Question: Where does the Robinson–Stokes hydration equation come from?

I am modelling aqueous LiCl up to 1 mol/kg with an assumed hydration number h = 7, using

ln γ = ln f_DH − (h/ν) ln a_w − ln[1 − M_w(h − ν)m].   (1)

Here γ is the mean molal activity coefficient, m the molality, h the number of waters bound per formula unit of ν ions, a_w the water activity, M_w = 0.018 kg/mol the molar mass of water, and f_DH the Debye–Hückel activity coefficient. Why does the activity of the water appear in a formula for the salt, and why does the last logarithm contain h − ν rather than h? Can (1) be derived in two independent ways, and what does each assume?

Answer

The water activity appears because adding a formula unit of salt takes h molecules out of the free water, at the chemical potential of that water. The combination h − ν appears because the same step adds ν ions, so the number of separate particles changes by ν − h. Route 1 below gets (1) by comparing two descriptions of the same solution. Route 2 gets the water activity by counting configurations and then integrates the Gibbs–Duhem equation.

Conventions

Temperature T and pressure are fixed. The solution contains n_w moles of water, bound and free together, and n moles of fully dissociated salt. A formula unit gives ν₊ cations of charge z₊e and ν₋ anions of charge z₋e, with ν = ν₊ + ν₋. Sums over i run over these two ions. The composition variable is

y = n/n_w = M_w m.

In the stoichiometric description the components are water and unhydrated salt. Their chemical potentials define a_w and γ:

μ_w = μ_w° + RT ln a_w,
μ_s = μ_s° + RT Σ ν_i ln(γ ν_i m/m°).   (2)

Here μ_w° belongs to pure water, m° = 1 mol/kg, and both a_w and γ tend to 1 as m → 0.

In the hydrated description the ions of each formula unit carry h waters between them, with h independent of m. The amount of free water is n₀ = n_w − hn, which is positive for m < 1/(hM_w). The total amount of particles is n₀ + νn = n_w D, where

D = 1 − (h − ν)y.

The mole fractions of free water and of hydrated ions are then

x₀ = (1 − hy)/D,   x_i = ν_i y/D.   (3)

For the electrostatics, take the hydrated ions to be charged hard spheres of common diameter σ in a medium of relative permittivity ε_r. The Debye–Hückel result, which follows from the linearised Poisson–Boltzmann equation for this model, is

ln f_DH = −|z₊z₋| ℓκ/[2(1 + κσ)],
ℓ = e²/(4πε₀ε_r k_B T),   κ² = 4πℓN_A Σ c_i z_i².   (4)

The molar concentrations are taken as c_i = ν_i ρm, with ρ a constant mass of water per volume of solution. Thus f_DH is a function of y.

Route 1: one Gibbs energy, two descriptions

The Gibbs energy G does not depend on which water molecules we call bound. Let μ₀ be the chemical potential of free water and μ_h that of a hydrated formula unit. The same change of state can be written in either set of variables:

dG = μ_w dn_w + μ_s dn = μ₀ dn₀ + μ_h dn.

Since h is constant, dn₀ = dn_w − h dn. The changes dn_w and dn are independent, so their coefficients must agree:

μ₀ = μ_w,   μ_s = μ_h − hμ_w.   (5)

The free water therefore has the activity a_w, and the chemical potential of the salt contains the term −hRT ln a_w.

Define the mean activity coefficient f of the hydrated ions on the mole fraction scale by

μ_h = μ_h* + RT Σ ν_i ln(f x_i),

with the constant μ_h* chosen so that f → 1 as m → 0. Insert this, (2) and (3) into the second equation of (5). Because y = (M_w m°)(m/m°), the sum Σ ν_i ln(ν_i m/m°) occurs on both sides and cancels. What remains is

νRT [ln γ − ln f + (h/ν) ln a_w + ln D] = μ_h* − μ_s° − hμ_w° + νRT ln(M_w m°).

The right side does not depend on m. As m → 0, each of γ, f, a_w and D tends to 1, so the left side tends to zero. The constant is therefore zero, and at every molality in the range

ln γ = ln f − (h/ν) ln a_w − ln D.   (6)

Now impose the premise f = f_DH. With D = 1 − M_w(h − ν)m, equation (6) becomes (1).

Route 2: count configurations, then integrate

Put N₀ free waters, N₊ hydrated cations and N₋ hydrated anions on N = N₀ + N₊ + N₋ sites, one particle to a site, and give all arrangements the same weight. Their number is

Ω = N!/(N₀! N₊! N₋!).

For large particle numbers, Stirling's formula turns −k_B T ln Ω into RT(n₀ ln x₀ + Σ ν_i n ln x_i).

Add an electrostatic term to this mixing term. It is extensive, so it can be written RT n₀ ψ(r), where

r = n/n₀ = y/(1 − hy).

Fix ψ by two requirements: it vanishes in pure water, and the electrostatic work of adding hydrated salt at fixed n₀ is νRT ln f_DH per mole. These give ψ(0) = 0 and ψ′(r) = ν ln f_DH. With a constant g_h for the internal Gibbs energy of a mole of hydrated salt, the model is

G = n₀μ_w° + n g_h + RT(n₀ ln x₀ + Σ ν_i n ln x_i) + RT n₀ψ(r).   (7)

Water added at fixed n all goes to n₀, so μ_w = ∂G/∂n₀. The derivative of the bracket is ln x₀, because the terms from differentiating the logarithms sum to zero. Hence

ln a_w = ln x₀ + ln f_w,   where ln f_w = ψ − rψ′.   (8)

The differentials of the two parts are

d ln x₀ = [−h/(1 − hy) + (h − ν)/D] dy = −ν dy/[(1 − hy)D],
d ln f_w = −r dψ′ = −νr d ln f_DH.   (9)

The salt now follows from the solvent. The Gibbs–Duhem equation n_w dμ_w + n dμ_s = 0, with the definitions (2), reads

d ln a_w + νy d ln(yγ) = 0.   (10)

Solve it for d ln γ and insert (8) and (9):

d ln γ = [1/(y(1 − hy)D) − 1/y] dy + d ln f_DH/(1 − hy).   (11)

In the first term the pole at y = 0 cancels, and partial fractions give

1/(y(1 − hy)D) − 1/y = h²/[ν(1 − hy)] − (h − ν)²/(νD).

Its integral from 0 to y is

−(h/ν) ln(1 − hy) + [(h − ν)/ν] ln D = −(h/ν) ln x₀ − ln D.

In the second term use 1/(1 − hy) = 1 + hr and then (9):

d ln f_DH/(1 − hy) = d ln f_DH − (h/ν) d ln f_w.

The logarithms of γ, f_DH and f_w all vanish at y = 0. Adding the two integrals therefore gives

ln γ = ln f_DH − (h/ν)(ln x₀ + ln f_w) − ln D.

By (8) the bracket is ln a_w, and this is (1) again.

What each route assumes

Both routes assume equilibrium at fixed temperature and pressure, complete dissociation, a constant h, and m < 1/(hM_w). Both take the electrostatics from (4), with constant σ, ε_r and ρ.

Route 1 needs no model of mixing to reach (6). That equation holds for any constant h, since a different h is compensated by a different f. The physical premise is the last step, f = f_DH: the hydrated ions are ideal on the mole fraction scale apart from the Debye–Hückel term. This premise is needed at the molality of interest, and a_w at that molality is an input.

The choice of scale is part of that premise. If f_DH were assigned instead to the molality of ions per kilogram of free water, the same steps would put 1 − hy in place of D. At given a_w this would multiply γ by 1/x₀.

Route 2 assumes more at the start: particles that count equally in the mixing entropy whatever their size, and an electrostatic term that adds to that entropy term without altering it. Because it integrates from pure water, it needs these premises at every molality from zero to m. In return it supplies a_w through (8).

The two sets of premises meet when f = f_DH is imposed over the whole interval. Inserting (1) into (10), and using d ln(y/D) = dy/(yD), gives

(1 − hy) d ln a_w = −ν dy/D − νy d ln f_DH.

This is the sum of the two lines of (9), multiplied by 1 − hy. Route 1 together with the Gibbs–Duhem equation thus yields the water activity of the counting model.

Numbers for your case

Take a model 1:1 salt (ν = 2) at 298 K with your h = 7 and the assumed values ε_r = 78, ρ = 1000 kg/m³ and σ = 0.4 nm. The results belong to this model and are not measured properties of LiCl. Free water remains up to 7.94 mol/kg, and at 1 mol/kg the bound fraction hy is 12.6 %.

With s = √(m/m°), equation (4) becomes

ln f_DH = −As/(1 + Bs),

where A = ℓκ°/2 = 1.19, B = κ°σ = 1.32, and κ° is κ at m = m°. Writing y° = M_w m° and integrating the second line of (9) gives

ln f_w = 2Ay° ∫₀ˢ t² dt/[(1 − hy°t²)(1 + Bt)²].

Equations (8) and (1) then give, with m in mol/kg:

m      a_w      ln f_DH   −(h/ν) ln a_w   −ln D    γ
0.01   0.9997   -0.1047   0.0012          0.0009   0.902
0.10   0.9966   -0.2646   0.0118          0.0090   0.784
0.50   0.9830   -0.4337   0.0600          0.0460   0.721
1.00   0.9644   -0.5112   0.1269          0.0943   0.748

At small y, ln x₀ starts as −νy and ln f_w is of order y^(3/2). To first order the two hydration terms are therefore hy and (h − ν)y. Their sum is (2h − ν)M_w m, with a slope of 0.216 kg/mol.

The negative Debye–Hückel term starts as √m, so γ first falls, and the positive hydration terms then turn it upward. The right side of (11) changes sign at m = 0.51 mol/kg, where γ has a minimum of 0.721. At 1 mol/kg the two hydration terms raise the coefficient from f_DH = 0.600 to γ = 0.748.

The plot below builds up (1) term by term against molality, for the model 1:1 salt at 298 K with h = 7 and σ = 0.4 nm. The Debye–Hückel coefficient f_DH alone falls throughout the range; the water activity term lifts it to the middle curve, and the particle number term −ln D lifts that to γ. The water activity gives the larger of the two corrections, and together they produce the shallow minimum at 0.51 mol/kg.

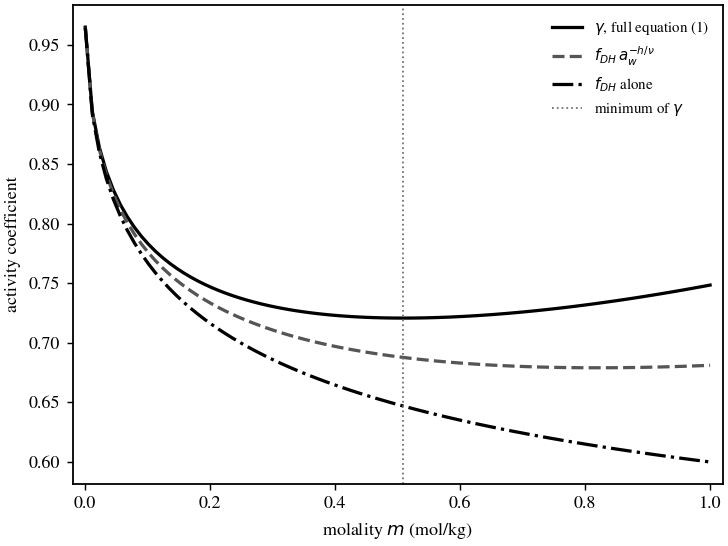

